# Solution key: when does a pinned basal-plane partial bow out?

**Question.** A straight partial dislocation in the basal plane of a forward-biased 6H-SiC crystal is pinned at two points a distance $l$ apart. Find the condition for expansion without limit, its scaling and crossovers, and the values for $l=$ 200 nm.

**Premises and conventions.** The line tension $T$ (energy per length) is constant. The other partial stays fixed, and its elastic interaction is left out. The driving force per length is uniform,

$$F=\tau b_p-\gamma_{\rm eff},\qquad \gamma_{\rm eff}=\gamma_0-nw .$$

Here $\tau$ is the shear stress resolved along the partial's Burgers vector, of length $b_p$, and is positive when it favours expansion. The fault costs $\gamma_0$ per area without trapped electrons. Under bias it holds a fixed number $n$ of electrons per area, each lowering the energy by $w$. The line moves with a normal velocity proportional to net force, without inertia or lattice friction.

## (a) Dimensional analysis

$F$ is an energy per area, $T$ an energy per length and $l$ a length. Three quantities with two independent dimensions leave one group,

$$f=\frac{Fl}{2T}.$$

Every rest height therefore has the form $l$ times a function of $f$, and every energy the form $Tl$ times a function of $f$.

## (b) Threshold

At rest, line tension balances the drive: $T/R=F$. For $F>0$ the line is a circular arc of radius $R=T/F$. If its tangent at a pin makes the angle $\theta$ with the chord, then $l=2R\sin\theta$, so

$$\sin\theta=f .$$

A rest shape requires $f\le1$. To find its stability, take all arcs through the pins, $0<\theta<\pi$, with length $L$ and swept area $A$:

$$L=\frac{l\theta}{\sin\theta},\qquad A=\frac{l^2(\theta-\sin\theta\cos\theta)}{4\sin^2\theta},\qquad E=TL-FA .$$

Differentiation gives

$$\frac{dE}{d\theta}=\frac{l(\sin\theta-\theta\cos\theta)}{\sin^2\theta}\left(T-\frac{Fl}{2\sin\theta}\right).$$

The factor $\sin\theta-\theta\cos\theta$ is positive, since it vanishes at $\theta=0$ and has the derivative $\theta\sin\theta>0$.

- **$0<f<1$:** the arc $\theta_1=\arcsin f$ is a minimum in this family, and $\theta_2=\pi-\theta_1$ is a maximum. By the comparison principle for curvature-driven motion, a line that starts straight cannot cross the resting arc $\theta_1$.
- **$f=1$:** the two arcs merge into a semicircle, which is still a rest shape and still blocks the line.
- **$f>1$:** no rest shape exists. $E$ falls for every $\theta$, and $A\to\infty$ as $\theta\to\pi$.

For $F\le0$ the straight line has no forward drive. A segment that starts straight therefore expands without limit only if

$$\boxed{F=\tau b_p-\gamma_{\rm eff}>\frac{2T}{l}}$$

## (c) Bow height: small drive and near threshold

The stable arc has the height

$$h=R(1-\cos\theta_1)=\frac l2\,\frac{1-\sqrt{1-f^2}}{f}.$$

For small $f$ (short segment, weak drive or large tension),

$$h=\frac{Fl^2}{8T}\left[1+\frac{f^2}{4}+O(f^4)\right].$$

Just below threshold, with $\varepsilon=1-f$,

$$h=\frac l2\left[1-\sqrt{2\varepsilon}+\varepsilon+O(\varepsilon^{3/2})\right].$$

Define the crossover as the point where $h=lf/4$ meets $h=(l/2)(1-\sqrt{2\varepsilon})$. With $u=\sqrt{2\varepsilon}$ this requires $u^2-4u+2=0$. The root with $0<f<1$ is $u=2-\sqrt2$, so

$$f_\times=2(\sqrt2-1).$$

In terms of each parameter, the others being fixed, the crossover lies at $l_\times=2Tf_\times/F$, $F_\times=2Tf_\times/l$ and $T_\times=Fl/(2f_\times)$.

## (d) Barrier and strong drive

At a rest arc $E=\tfrac12Tl(\theta/f+\cos\theta)$. The difference between $\theta_2$ and $\theta_1$ is the barrier along the arc family:

$$\Delta E=Tl\left[\frac{\arccos f}{f}-\sqrt{1-f^2}\right].$$

Its limits are

$$\frac{\Delta E}{Tl}=\frac{\pi}{2f}-2+O(f^2)\quad(f\to0),$$

$$\frac{\Delta E}{Tl}=\frac23(2\varepsilon)^{3/2}\left[1+\frac{17}{20}\varepsilon+O(\varepsilon^2)\right]\quad(\varepsilon\to0^+).$$

For $f>1$ the energy released per swept area is

$$-\frac{dE}{dA}=F\left(1-\frac{\sin\theta}{f}\right).$$

It tends to $F$ for large $f$. The correction is largest at the semicircle, where its relative size is $1/f$.

## (e) Regimes of the separate parameters

Solved for stress, the threshold is

$$\tau_c=\frac{1}{b_p}\left(\frac{2T}{l}+\gamma_{\rm eff}\right).$$

In each entry below, the first term leads and the second is its correction. Take $\tau>0$ and $\gamma_{\rm eff}\ne0$. The crossover is where the two terms have equal magnitude.

| Parameter | Quantity | Small parameter | Large parameter | Crossover |
|---|---|---|---|---|
| $l$ | $b_p\tau_c$ | $2T/l+\gamma_{\rm eff}$ | $\gamma_{\rm eff}+2T/l$ | $2T/\lvert\gamma_{\rm eff}\rvert$ |
| $T$ | $b_p\tau_c$ | $\gamma_{\rm eff}+2T/l$ | $2T/l+\gamma_{\rm eff}$ | $\lvert\gamma_{\rm eff}\rvert l/2$ |
| $\lvert\gamma_{\rm eff}\rvert$ | $b_p\tau_c$ | $2T/l+\gamma_{\rm eff}$ | $\gamma_{\rm eff}+2T/l$ | $2T/l$ |
| $\tau$ | $F$ | $-\gamma_{\rm eff}+\tau b_p$ | $\tau b_p-\gamma_{\rm eff}$ | $\lvert\gamma_{\rm eff}\rvert/b_p$ |
| $b_p$ | $F$ | $-\gamma_{\rm eff}+\tau b_p$ | $\tau b_p-\gamma_{\rm eff}$ | $\lvert\gamma_{\rm eff}\rvert/\tau$ |
| $n$ | $\gamma_{\rm eff}$ | $\gamma_0-nw$ | $-nw+\gamma_0$ | $\gamma_0/w$ |

If $\gamma_{\rm eff}<0$, the length crossover is also where $\tau_c=0$. Longer segments expand without stress, and shorter ones need a positive $\tau$.

## (f) Numbers for the segment

The material parameters and loads are assumed values of a model 6H-SiC crystal: $T=$ 20 eV/nm, $b_p=$ 0.18 nm, $\gamma_0=$ 20 meV/nm², $w=$ 0.25 eV, $n=$ 2 × 10¹³ cm⁻² and $\tau=$ 50 MPa.

| Quantity | Model value |
|---|---|
| $\gamma_{\rm eff}$ | −30 meV/nm² |
| Drive $F$ | 86.2 meV/nm² |
| Threshold $2T/l$ | 200 meV/nm² |
| $f$ | 0.431 |
| Crossover $f_\times$ | 0.828 |
| Rest height $h$ | 22.6 nm |
| Leading small-$f$ height | 21.5 nm |
| Height with its first correction | 22.5 nm |
| Barrier $\Delta E$ | 6840 eV |
| Threshold stress $\tau_c$ at this $n$ | 151 MPa |
| Threshold density at this $\tau$ | 6.55 × 10¹³ cm⁻² |
| Threshold length at this $F$ | 464 nm |
| Threshold length at $\tau=0$ | 1330 nm |
| Density at which $\gamma_{\rm eff}=0$ | 8.00 × 10¹² cm⁻² |

The threshold density follows from $F=2T/l$:

$$n_c=\frac{\gamma_0+2T/l-\tau b_p}{w}.$$

The threshold solved for stress in (e), $\tau_c$, is plotted against $l$ without trapped electrons, at the model density and at twice that density, with $T=$ 20 eV/nm, $b_p=$ 0.18 nm, $\gamma_0=$ 20 meV/nm² and $w=$ 0.25 eV held fixed. A segment expands without limit only above its curve, and trapped electrons lower the curve by the same stress at every length. The marked segment lies below the curve for the model density, which reaches zero stress at $l=$ 1330 nm.

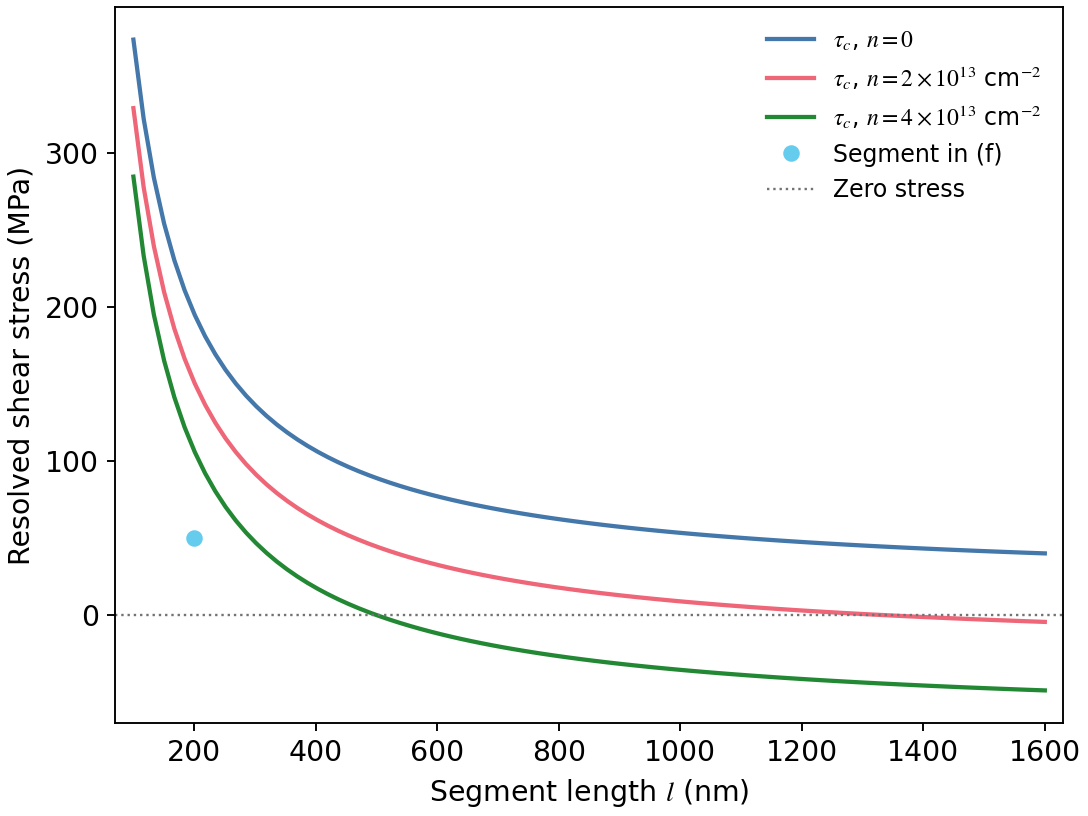

**Answer.** In this model the bias makes $\gamma_{\rm eff}$ negative, so the fault gains energy by growing. The 200 nm segment nevertheless stops at a stable arc, because $F<2T/l$. It lies on the small-$f$ side of the height crossover. At the same electron density, expansion without limit requires a stress above 151 MPa.